# Threefold gain bias from quadratic nonlinearity

**Lecturer:** A CCD output amplifier turns a packet of $n$ electrons into an output change $S$. We measure $S$ from the level of an empty packet and count it positive. Gain means output per electron, in volts. The model for the whole chain is

$$S = K\,n\,(1-bn),$$

with small-signal gain $K>0$ and a constant $b$ per electron. Positive $b$ means compression. The count $n$ follows a Poisson law with mean $N$, and successive frames are independent. I write $x=bN$ for the signal nonlinearity and take $x<1/2$.

**Student:** And the claim is that a small $x$ shows up in the measured gain three times over, or six times? There is one curve. Why should it have more than one nonlinearity?

**Lecturer:** Because the mean and the noise sample the curve differently. We start there.

## Problem 1: Two gains on one curve

*Find the output per electron at $n=N$, and the factor by which a small change $\delta$ of the electron number appears at the output.*

### Solution

**Lecturer:** Dividing the signal by the count gives the secant gain, the slope of the line from the origin to the working point:

$$\frac{S(N)}{N}=K(1-x).$$

For the second part, put $n=N+\delta$:

$$S=K\left[N(1-bN)+(1-2bN)\,\delta-b\,\delta^2\right].$$

The coefficient of $\delta$ is the tangent gain, $K(1-2x)$.

**Student:** So the noise sees twice the deficit that the mean sees. That makes two, not three.

**Lecturer:** Two in the noise amplitude. The variance contains the square, $(1-2x)^2=1-4x+4x^2$, so its first-order deficit is $4x$. Dividing by the mean takes one $x$ back.

**Student:** You dropped $-b\delta^2$ on the way. Its average is $-bN$, since the Poisson variance is $N$. How do I know that it leaves your three intact?

**Lecturer:** By keeping it. The next problem computes the moments with no term dropped.

## Problem 2: Mean and variance of the output

*For Poisson $n$ with mean $N$, find the mean $M$ and the variance $V$ of $S$ in closed form.*

### Solution

**Lecturer:** Factorial moments make the sums short. For a positive integer $k$,

$$\langle n(n-1)\cdots(n-k+1)\rangle=\sum_{n=k}^{\infty}e^{-N}\frac{N^n}{(n-k)!}=N^k.$$

**Student:** I need ordinary powers, though.

**Lecturer:** Write them as combinations of falling products. With $(n)_k=n(n-1)\cdots(n-k+1)$,

$$n^2=(n)_2+n,\qquad n^3=(n)_3+3(n)_2+n,$$

$$n^4=(n)_4+6(n)_3+7(n)_2+n.$$

Averaging replaces each $(n)_k$ by $N^k$:

$$\langle n^2\rangle=N^2+N,\qquad \langle n^3\rangle=N^3+3N^2+N,$$

$$\langle n^4\rangle=N^4+6N^3+7N^2+N.$$

The mean output follows at once:

$$M=K\left[N-b(N^2+N)\right].$$

**Student:** There is my extra $-bN$, inside the bracket. And the variance?

**Lecturer:** Expand the variance of $n-bn^2$:

$$\frac{V}{K^2}=\mathrm{Var}(n)-2b\,\mathrm{Cov}(n,n^2)+b^2\,\mathrm{Var}(n^2).$$

The three pieces are

$$\mathrm{Var}(n)=N,$$

$$\mathrm{Cov}(n,n^2)=\langle n^3\rangle-N\langle n^2\rangle=2N^2+N,$$

$$\mathrm{Var}(n^2)=\langle n^4\rangle-\langle n^2\rangle^2=4N^3+6N^2+N.$$

Therefore

$$V=K^2\left[N-2b(2N^2+N)+b^2(4N^3+6N^2+N)\right].$$

**Student:** Setting $b=0$ gives $V=K^2N$ and $M=KN$, so $V/M=K$. That is the reason for dividing the variance by the mean in the first place: it yields the gain without a count of the electrons.

**Lecturer:** Yes. Now we ask what the same division yields when $b$ is not zero.

## Problem 3: The ratio of variance to mean

*Define the apparent gain $G_1=V/M$. Find it to first order in $b$ at fixed $N$, and then in the limit of large $N$ at fixed $x=bN$.*

### Solution

**Lecturer:** Cancel the common factor $N$. To first order,

$$\frac{G_1}{K}=\frac{1-b(4N+2)}{1-b(N+1)}=1-b(4N+2)+b(N+1),$$

where terms in $b^2$ are dropped in the last step and in the numerator. The result is

$$G_1=K\left[1-b(3N+1)\right].$$

**Student:** So the term I was worried about changes $3N$ into $3N+1$.

**Lecturer:** Yes. Without $-b\delta^2$ the ratio would be $K(1-2bN)^2/(1-bN)$, which is $K(1-3bN)$ to first order. Relative to the main term $3bN$, the extra term $b$ is $1/(3N)$. For large $N$ we have

$$G_1\simeq K(1-3x).$$

**Student:** First order in $b$ still bothers me. If $N$ is large, a term in $b^2N^2$ need not be small just because $b$ is.

**Lecturer:** Right, the size of $x$ decides. So hold $x$ fixed and let $N$ grow. Then $V/(K^2N)$ tends to $1-4x+4x^2$ and $M/(KN)$ tends to $1-x$. Hence

$$G_1\to K\,\frac{(1-2x)^2}{1-x}=K\left[1-3x+\frac{x^2}{1-x}\right].$$

The square of the tangent gain stands over the secant gain, with a factor $K$ left over. The last term is what the first-order law leaves out.

**Student:** Can I remove the bias by averaging over more frames?

**Lecturer:** No. $M$ and $V$ are already expected values. More independent frames bring the sample mean and sample variance closer to $M$ and $V$, so their ratio approaches $G_1$, not $K$.

**Student:** And if the curve bends upward?

**Lecturer:** Then $b$ is negative. The first-order algebra used no sign of $b$, so $G_1$ lies above $K$ by $3|x|$ in relative terms.

## Problem 4: The slope of the variance-mean curve

*Plot $V$ against $M$ while the illumination changes $N$. (a) Find the slope of the straight line through the points for two levels $N_1$ and $N_2$, to first order in $b$. (b) Find the local slope $G_2=dV/dM$ at $N$.*

### Solution

**Student:** I would expect the slope to be safer than the ratio. A constant offset in the variance drops out of it.

**Lecturer:** The offset does drop out. The curvature does not. For part (a), use the first-order forms of $V$ and $M$ and divide each difference by $N_2-N_1$:

$$\frac{V_2-V_1}{K^2(N_2-N_1)}=1-b\left[4(N_1+N_2)+2\right],$$

$$\frac{M_2-M_1}{K(N_2-N_1)}=1-b\left[N_1+N_2+1\right].$$

Their quotient, again to first order, gives

$$G_{12}=\frac{V_2-V_1}{M_2-M_1}=K\left\{1-b\left[3(N_1+N_2)+1\right]\right\}.$$

**Student:** With $N_1=0$ this is the result of Problem 3.

**Lecturer:** It has to be. At zero illumination both $V$ and $M$ vanish, so the ratio $V/M$ is the slope of a line from the origin. Now let both levels approach $N$. The sum $N_1+N_2$ becomes $2N$, and

$$G_2=K\left[1-b(6N+1)\right]\simeq K(1-6x).$$

**Student:** So six is three counted at both ends of the line. Does the slope also have a second-order remainder?

**Lecturer:** Differentiate the full moments at fixed $b$, then take large $N$ at fixed $x$:

$$\frac{1}{K^2}\frac{dV}{dN}\to 1-8x+12x^2,\qquad \frac{1}{K}\frac{dM}{dN}\to 1-2x.$$

The first expression factors as $(1-2x)(1-6x)$. Since $x<1/2$, we may divide by $1-2x$:

$$G_2\to K(1-6x).$$

In this limit the slope has no remainder in $x^2$ or in any higher power.

**Student:** One more objection. You compare with $K$, the gain for tiny packets. At the working point the amplifier delivers less than $K$ per electron. Isn't part of your bias a true loss of gain?

**Lecturer:** Part of it is. Divide the first-order laws by the gain you want to compare with:

| First-order deficit relative to | ratio $G_1$ | local slope $G_2$ |
|---|---|---|
| small-signal gain $K$ | $3x$ | $6x$ |
| secant gain $K(1-x)$ | $2x$ | $5x$ |
| tangent gain $K(1-2x)$ | $x$ | $4x$ |

The factors three and six refer to $K$. In every row a deficit remains, so neither measurement returns any of the three gains to first order.

The local slope $G_2$ falls fastest as compression grows, and the ratio $G_1$ runs between it and the tangent gain. All four gains are drawn in units of $K$ against $x$, in the limit of large $N$ at fixed $x$. They meet at $K$ only for $x=0$.

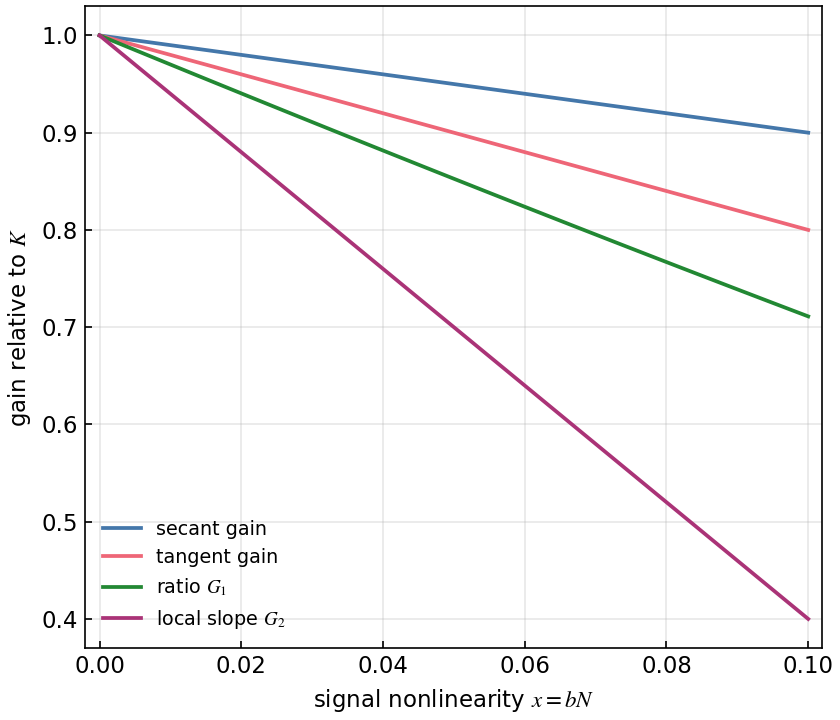

## Problem 5: Undoing the bias

*Suppose $M$, $G_1$ and $G_2$ are known at one large $N$, but $K$, $b$ and $N$ are not. (a) What electron number follows if $G_1$ or $G_2$ is taken for the gain? (b) Find $K$, $x$ and $N$ to first order in $x$.*

### Solution

**Lecturer:** For part (a), use $M=KN(1-x)$ and the two gain laws:

$$\frac{M}{G_1}\simeq N\,\frac{1-x}{1-3x}\simeq N(1+2x),$$

$$\frac{M}{G_2}= N\,\frac{1-x}{1-6x}\simeq N(1+5x).$$

For compression both counts are too high.

**Student:** The gain is too low, so each volt is credited with too many electrons. The compressed mean offsets one $x$ of that.

**Lecturer:** Good. For part (b), notice that the two deficits stand in the ratio one to two. A combination cancels them:

$$\hat K=2G_1-G_2\simeq K\left[2(1-3x)-(1-6x)\right]=K.$$

**Student:** Cancelled to first order. What is left?

**Lecturer:** Insert the large-$N$ forms:

$$\hat K=K\left[1+\frac{2x^2}{1-x}\right].$$

The error begins at $2x^2$. The difference of the two apparent gains then supplies the nonlinearity, because $G_1-G_2\simeq 3xK$:

$$\hat x=\frac{G_1-G_2}{3\hat K},\qquad \hat N=\frac{M}{\hat K(1-\hat x)}.$$

**Student:** So the disagreement between ratio and slope is itself the measurement of $x$.

**Lecturer:** Within this model, yes. The step assumes that the quadratic term is the sole cause of the disagreement.

## Problem 6: An output amplifier near 80000 electrons

*A model CCD output amplifier works at a mean packet of 80000 electrons. Its assumed small-signal gain is 5.0 µV per electron, and its assumed signal nonlinearity at this level is $x=$ 1.0 %. The amplifier adds noise at its output, independent of the packet, with an assumed standard deviation equal to that of 5 electrons at gain $K$. Find the apparent gains from the ratio, from the local slope, and from a second level at 40000 electrons. Then find the electron numbers they imply, and correct them.*

### Solution

**Student:** First the amplifier noise. Our $V$ was shot noise passed through the curve. The measured variance contains more.

**Lecturer:** Independent variances add, so the measured variance is $V+\sigma^2$. With an empty packet $V=0$, and the dark reading gives $\sigma^2$ directly. Subtract it. If you forget, the ratio rises by $\sigma^2/M$, which here is 0.032 % of $K$. That is less than a tenth of the shift we are looking for. The slopes do not change, because $\sigma^2$ is constant.

**Student:** Then the curve. From $x=bN$ I get $b=$ 1.25 × 10⁻⁷ per electron.

**Lecturer:** With the full moments of Problem 2, the mean output is 0.396 V, and the shot noise at the output has a standard deviation of 1.39 mV. The apparent gains follow from these moments and their derivatives:

| Method | gain in µV per electron | deficit relative to $K$ in % | electrons from $M$ divided by this gain |
|---|---|---|---|
| ratio $G_1$ | 4.85 | 2.99 | 81641 |
| two levels $G_{12}$ | 4.78 | 4.50 | 82930 |
| local slope $G_2$ | 4.70 | 6.00 | 84255 |

**Student:** The first-order laws would give deficits of 3 %, 4.50 % and 6 %. They agree with the table to within one percent of each deficit.

**Lecturer:** And the extra term of Problem 3 is smaller than the main term by the factor $1/(3N)$, here 4.2 × 10⁻⁶. Now apply the correction.

**Student:** The combination $2G_1-G_2$ gives $\hat K=$ 5.001 µV per electron. The difference of the gains gives $\hat x=$ 1.00 %. Dividing the mean output by $\hat K(1-\hat x)$ returns 79986 electrons.

**Lecturer:** Compare that with the packet of 80000. The corrected count is within a tenth of a percent.

**Student:** Could I have avoided the correction by working with smaller packets?

**Lecturer:** You could have reduced it. At fixed $b$ the first-order bias $3bN$ is proportional to $N$. A packet one tenth as large gives a first-order ratio deficit of 0.300 %. But the term from unsubtracted amplifier noise, $\sigma^2/M$, grows as $M$ falls, so the dark subtraction matters more there.

**Student:** Then my summary is this. The mean loses $x$, the shot-noise variance loses $4x$, and their ratio loses $3x$. For the slope, differentiation doubles both losses, to $2x$ and $8x$, and the quotient loses $6x$.

**Lecturer:** That is the result, for Poisson packets with large $N$, a quadratic output curve and small $x$:

$$\frac{V}{M}\simeq K(1-3bN),\qquad \frac{dV}{dM}\simeq K(1-6bN).$$